# Office hours: how deep is a point dopant on a cubic grid?

**Student:** My atomistic device run puts each donor on one mesh node. The continuum potential of a point charge diverges at the charge, yet my solver prints a finite number there. Has the grid removed the singularity?

**Lecturer:** It has replaced the singularity by a number that depends on the node spacing $h$. We will compute that number. The premises are SI units, a uniform permittivity $\varepsilon$, an infinite cubic grid, one charge $q$ on the node at the origin, no mobile charge, and a potential $\phi$ that tends to zero far away.

## Problem 1: Where does the spacing enter?

*Derive the seven-point equation for the charged node and find how its potential scales with $h$.*

**Lecturer:** Integrate $-\nabla\cdot(\varepsilon\nabla\phi)=\rho$ over the cube of side $h$ around a node. Each face has area $h^2$, and the stencil takes the outward field there as $(\phi_0-\phi_j)/h$, with $j$ the neighbour across the face. The six fluxes add up to the enclosed charge:

$$\varepsilon h^2\sum_{j=1}^{6}\frac{\phi_0-\phi_j}{h}=q\quad\Rightarrow\quad 6\phi_0-\sum_{j=1}^{6}\phi_j=\frac{q}{\varepsilon h}.$$

At every other node the right side is zero. Now write $\phi_{\mathbf n}=\dfrac{q}{\varepsilon h}\,G_{\mathbf n}$, where $\mathbf n$ is the triple of integers that labels a node. Then

$$6G_{\mathbf n}-\sum_{j}G_{\mathbf n+\mathbf e_j}=\delta_{\mathbf n,\mathbf 0},$$

where the $\mathbf e_j$ are the six unit steps.

**Student:** There is no $h$ left in that equation.

**Lecturer:** So $G_{\mathbf 0}$ is a pure number, and the node potential is that number times $q/(\varepsilon h)$. If $G_{\mathbf 0}$ is finite and positive, halving $h$ doubles the node potential.

**Student:** Could two different decaying solutions exist?

**Lecturer:** Their difference would equal the mean of its six neighbours at every node and would decay. If it were nonzero somewhere, it would have a positive maximum or a negative minimum at some node. The mean property would pass that extreme value on to all neighbours, and from them to the whole grid, which contradicts the decay. The solution is unique.

## Problem 2: What is the pure number?

*Solve the dimensionless equation and evaluate $G_{\mathbf 0}$.*

**Lecturer:** Acting on $e^{i\mathbf k\cdot\mathbf n}$, the stencil multiplies it by

$$\lambda(\mathbf k)=6-2\cos k_x-2\cos k_y-2\cos k_z .$$

Since $\delta_{\mathbf n,\mathbf 0}$ is the average of $e^{i\mathbf k\cdot\mathbf n}$ over the cube $-\pi<k_i<\pi$, the solution is

$$G_{\mathbf n}=\int_{-\pi}^{\pi}\!\!\int_{-\pi}^{\pi}\!\!\int_{-\pi}^{\pi}\frac{d^3k}{(2\pi)^3}\,\frac{e^{i\mathbf k\cdot\mathbf n}}{\lambda(\mathbf k)} .$$

**Student:** But $\lambda$ vanishes at $\mathbf k=0$. Why does the integral not blow up?

**Lecturer:** On this range $1-\cos k\ge 2k^2/\pi^2$, so $1/\lambda\le \pi^2/(4|\mathbf k|^2)$. The volume element contributes $|\mathbf k|^2\,d|\mathbf k|$, which makes the bound integrable. By the Riemann–Lebesgue lemma $G_{\mathbf n}$ then tends to zero far away, as required.

Now take nodes on one axis, $\mathbf n=(n,0,0)$, and call their values $G_n$. Keep $k=k_x$ and set $a=3-\cos k$. The average over the other two angles is

$$F(k)=\left\langle\frac{1}{a-\cos k_y-\cos k_z}\right\rangle .$$

Put $k_y=u+v$ and $k_z=u-v$. Then $\cos k_y+\cos k_z=2\cos u\cos v$, and averaging over full periods of $u$ and $v$ gives the same result as averaging over $k_y$ and $k_z$. For $a>|c|$ the average of $1/(a-c\cos u)$ over $u$ is $1/\sqrt{a^2-c^2}$. With $c=2\cos v$,

$$F(k)=\frac{2}{\pi}\int_0^{\pi/2}\frac{dv}{\sqrt{a^2-4\cos^2 v}}=\frac{2}{\pi a}K\!\left(\frac{4}{a^2}\right),\qquad K(m)=\int_0^{\pi/2}\frac{d\theta}{\sqrt{1-m\sin^2\theta}} .$$

Writing $\cos^2v=1-\sin^2v$ and $D^2=a^2-4=2\sin^2(k/2)\,(5-\cos k)$ turns the same integral into $F=2K(-4/D^2)/(\pi D)$. Because $\lambda=2(a-\cos k_y-\cos k_z)$,

$$G_n=\frac{1}{2\pi}\int_0^{\pi}\cos(nk)\,F(k)\,dk .$$

For $n=0$ the numerical integral gives $G_0=$ 0.2527. It agrees with the known closed form of Watson's integral,

$$G_0=\frac{\sqrt6}{192\,\pi^3}\,\Gamma\!\left(\tfrac1{24}\right)\Gamma\!\left(\tfrac5{24}\right)\Gamma\!\left(\tfrac7{24}\right)\Gamma\!\left(\tfrac{11}{24}\right).$$

**Student:** How do I compare that with Coulomb's law?

**Lecturer:** Multiply by $4\pi$:

$$\phi_0=G_0\,\frac{q}{\varepsilon h}=4\pi G_0\,\frac{q}{4\pi\varepsilon h},$$

with $4\pi G_0=$ 3.176. The node therefore carries the Coulomb potential of the distance $h/(4\pi G_0)$, which is 0.315 $h$.

## Problem 3: What if the donor is not on a node?

*Find the potential of the nearest neighbours. Then share the charge linearly between two adjacent nodes and find the potential at each.*

**Lecturer:** By cubic symmetry the six neighbours of the charged node share one value $G_1$. The equation at the origin reads $6G_0-6G_1=1$, so

$$G_1=G_0-\frac16,\qquad \phi_0-\phi_1=\frac{q}{6\varepsilon h}.$$

The first step out of the well also scales as $1/h$.

**Student:** My donors have random positions. Say one sits on a grid edge, a fraction $s$ of the way from node A to node B.

**Lecturer:** Linear sharing puts $(1-s)q$ on A and $sq$ on B. The equation is linear, so the potentials superpose:

$$\phi_A=\frac{q}{\varepsilon h}\left[(1-s)G_0+sG_1\right]=\frac{q}{\varepsilon h}\left(G_0-\frac{s}{6}\right),\qquad \phi_B=\frac{q}{\varepsilon h}\left(G_0-\frac{1-s}{6}\right).$$

At $s=\tfrac12$ both nodes have $G_0-\tfrac1{12}=$ 0.1694 in place of 0.2527.

**Student:** So identical donors get different wells?

**Lecturer:** In this model, yes. The dielectric is uniform, so the continuum potential around a donor does not depend on where the donor sits. The difference between the wells comes from the grid, and in a statistical ensemble it adds a spread that depends on $h$.

## Problem 4: Is the node charge just a charged cube?

*Compare $\phi_0$ with the continuum potential at the centre of a cube of side $h$ that carries $q$ uniformly.*

**Student:** I expected these to agree. The box method assigns $q$ to a volume $h^3$, after all.

**Lecturer:** Test it. In units of $q/(4\pi\varepsilon h)$, the centre potential is the integral $C$ of $1/r$ over a unit cube. Split the cube into six pyramids with their tips at the centre. In the upper one write $x=uz$ and $y=vz$ with $|u|,|v|\le1$ and $0<z<\tfrac12$. The volume element is $z^2\,dz\,du\,dv$ and $r=z\sqrt{1+u^2+v^2}$, so

$$C=6\int_0^{1/2}\!z\,dz\int_{-1}^{1}\!\int_{-1}^{1}\frac{du\,dv}{\sqrt{1+u^2+v^2}}=3\int_0^1\!\!\int_0^1\frac{du\,dv}{\sqrt{1+u^2+v^2}} .$$

The $u$ integral is $\operatorname{arsinh}(1/\sqrt{1+v^2})$. Integrate over $v$ by parts:

$$\int_0^1\operatorname{arsinh}\frac{1}{\sqrt{1+v^2}}\,dv=\operatorname{arsinh}\frac1{\sqrt2}+\int_0^1\frac{v^2\,dv}{(1+v^2)\sqrt{2+v^2}} .$$

In the last integral replace $v^2$ by $(1+v^2)-1$. The first part gives $\operatorname{arsinh}(1/\sqrt2)$. The second has the antiderivative $\arctan(v/\sqrt{2+v^2})$ and contributes $-\pi/6$. Since $2\operatorname{arsinh}(1/\sqrt2)=\ln(2+\sqrt3)$,

$$C=3\ln(2+\sqrt3)-\frac{\pi}{2},$$

which is 2.380. The stencil value 3.176 is larger by 33.4 percent.

**Student:** Where does the difference come from, if the enclosed charge is the same?

**Lecturer:** From the fluxes. The continuum cube obeys Gauss's law with the true field on each face. The stencil replaces that field by a difference between two node values. Equal charge in the box does not imply equal potential at its centre.

## Problem 5: Does refinement fail everywhere?

*Hold a point at distance $r$ along a grid axis and let $h=r/n$ with $n\to\infty$. Find the limit of its potential.*

**Student:** If the node value diverges, why should I trust any other node?

**Lecturer:** Because $n$ grows as $h$ shrinks. At the fixed point

$$\phi(r)=\frac{q}{\varepsilon h}G_n=\frac{q}{\varepsilon r}\,nG_n ,$$

so we need $G_n$ at large $n$. That is set by the singularity of $F$ at $k=0$. There

$$1-\frac4{a^2}=\frac{(1-\cos k)(5-\cos k)}{a^2}=\frac{k^2}{2}+O(k^4),$$

and $K(m)=\tfrac12\ln\dfrac{16}{1-m}+O\big((1-m)\ln(1-m)\big)$ as $m\to1$. With $a\to2$ this gives $F(k)=-\tfrac1\pi\ln k+\text{const}+O(k^2\ln k)$. Split off a function with the same logarithm:

$$F(k)=-\frac1\pi\ln\!\left(2\sin\frac k2\right)+R(k).$$

The Fourier series $-\ln(2\sin\tfrac k2)=\sum_{m\ge1}\cos(mk)/m$ gives

$$-\int_0^\pi\cos(nk)\ln\!\left(2\sin\frac k2\right)dk=\frac{\pi}{2n}.$$

**Student:** And the remainder $R$?

**Lecturer:** The expansion of $K$ can be differentiated term by term, so $R'$ behaves at worst as $k\ln k$ near zero and is integrable on the whole interval. Integrate by parts; the boundary terms vanish because $\sin(nk)=0$ at both ends:

$$\int_0^\pi\cos(nk)R\,dk=-\frac1n\int_0^\pi\sin(nk)R'\,dk .$$

By the Riemann–Lebesgue lemma the last integral tends to zero, so this term falls faster than $1/n$. Hence

$$nG_n\to\frac{1}{2\pi}\cdot\frac1\pi\cdot\frac\pi2=\frac1{4\pi},\qquad \phi(r)\to\frac{q}{4\pi\varepsilon r}.$$

At a fixed distance along the axis the grid solution converges to Coulomb's law. At the charged node it grows without bound as $1/h$.

Holding $r$ fixed while $h=r/n$ shrinks separates the two potentials, plotted here in units of the Coulomb value $q/(4\pi\varepsilon r)$. Towards smaller $h/r$, the grid values at the fixed point, shown for $n=1,2,4,8$, settle on Coulomb's law, while the potential of the charged node keeps rising.

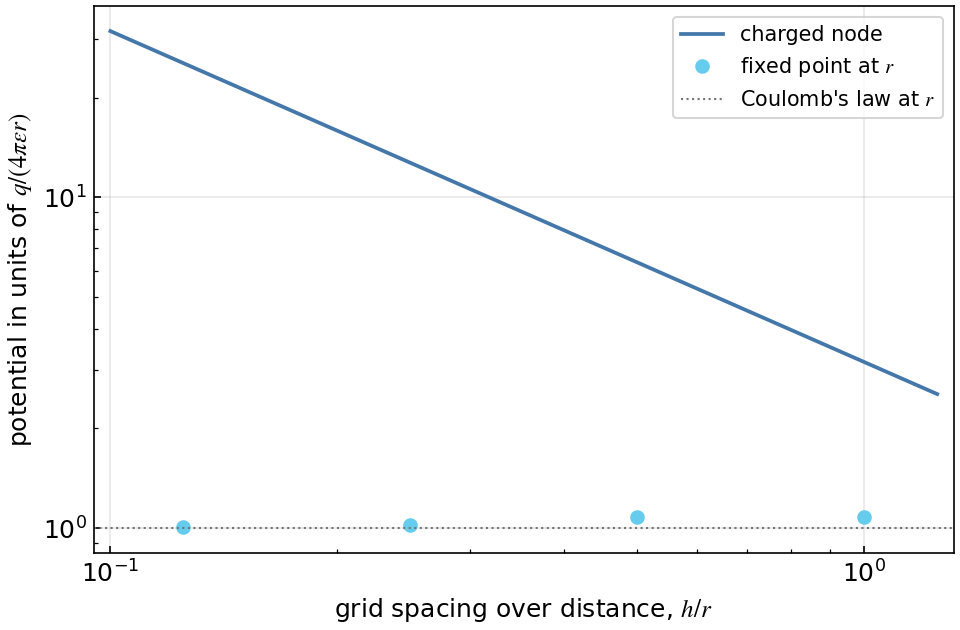

## Problem 6: A Si donor in GaAs on a 1 nm grid

*Treat the donor as a charge $+e$ on one node of a uniform GaAs dielectric. Find the well depth for an electron, the step to the neighbours and the effect of the spacing.*

**Lecturer:** The compiled static dielectric constant of GaAs is 12.87 at 300 K (Rakita 2019), and $\varepsilon$ is this value times $\varepsilon_0$. An electron at potential $\phi$ has the potential energy $-e\phi$, so a potential in mV reads directly as a well depth in meV.

At $h=$ 1 nm:

- Charged node: $\phi_0=G_0e/(\varepsilon h)=$ 355 mV.
- Nearest neighbours: $\phi_1=$ 121 mV, lower by $e/(6\varepsilon h)=$ 234 mV.
- Donor midway between two nodes, charge shared equally: 238 mV at each of the two.

**Student:** So moving the donor by half a spacing changes the deepest node by 117 mV?

**Lecturer:** Yes, and that change is $e/(12\varepsilon h)$, so it doubles as well when $h$ is halved. Now vary the spacing and watch a second point, 4 nm from the donor along an axis:

| $h$ (nm) | $n=r/h$ | node potential (mV) | deviation from Coulomb's law at $r$ (percent) |
|---|---|---|---|
| 2 | 2 | 178 | 7.79 |
| 1 | 4 | 355 | 1.98 |
| 0.5 | 8 | 711 | 0.411 |

**Student:** The last column shrinks while the third one doubles at each step. What does that do to the electron density?

**Lecturer:** Hold this potential fixed and use Boltzmann statistics. The density at the node, relative to the density far away, is

$$\frac{n_0}{n_\infty}=\exp\!\left(\frac{e\phi_0}{k_BT}\right),$$

which is 9.32 × 10⁵ at 300 K and $h=$ 1 nm. Halving $h$ doubles the exponent and so squares this ratio.

**Student:** Then I cannot refine the mesh until the well depth settles.

**Lecturer:** Not with the whole charge on one node. Under these premises $\phi_0=G_0\,q/(\varepsilon h)$ has no finite limit as $h\to0$. A quoted depth of 355 mV therefore belongs to the donor together with its 1 nm grid.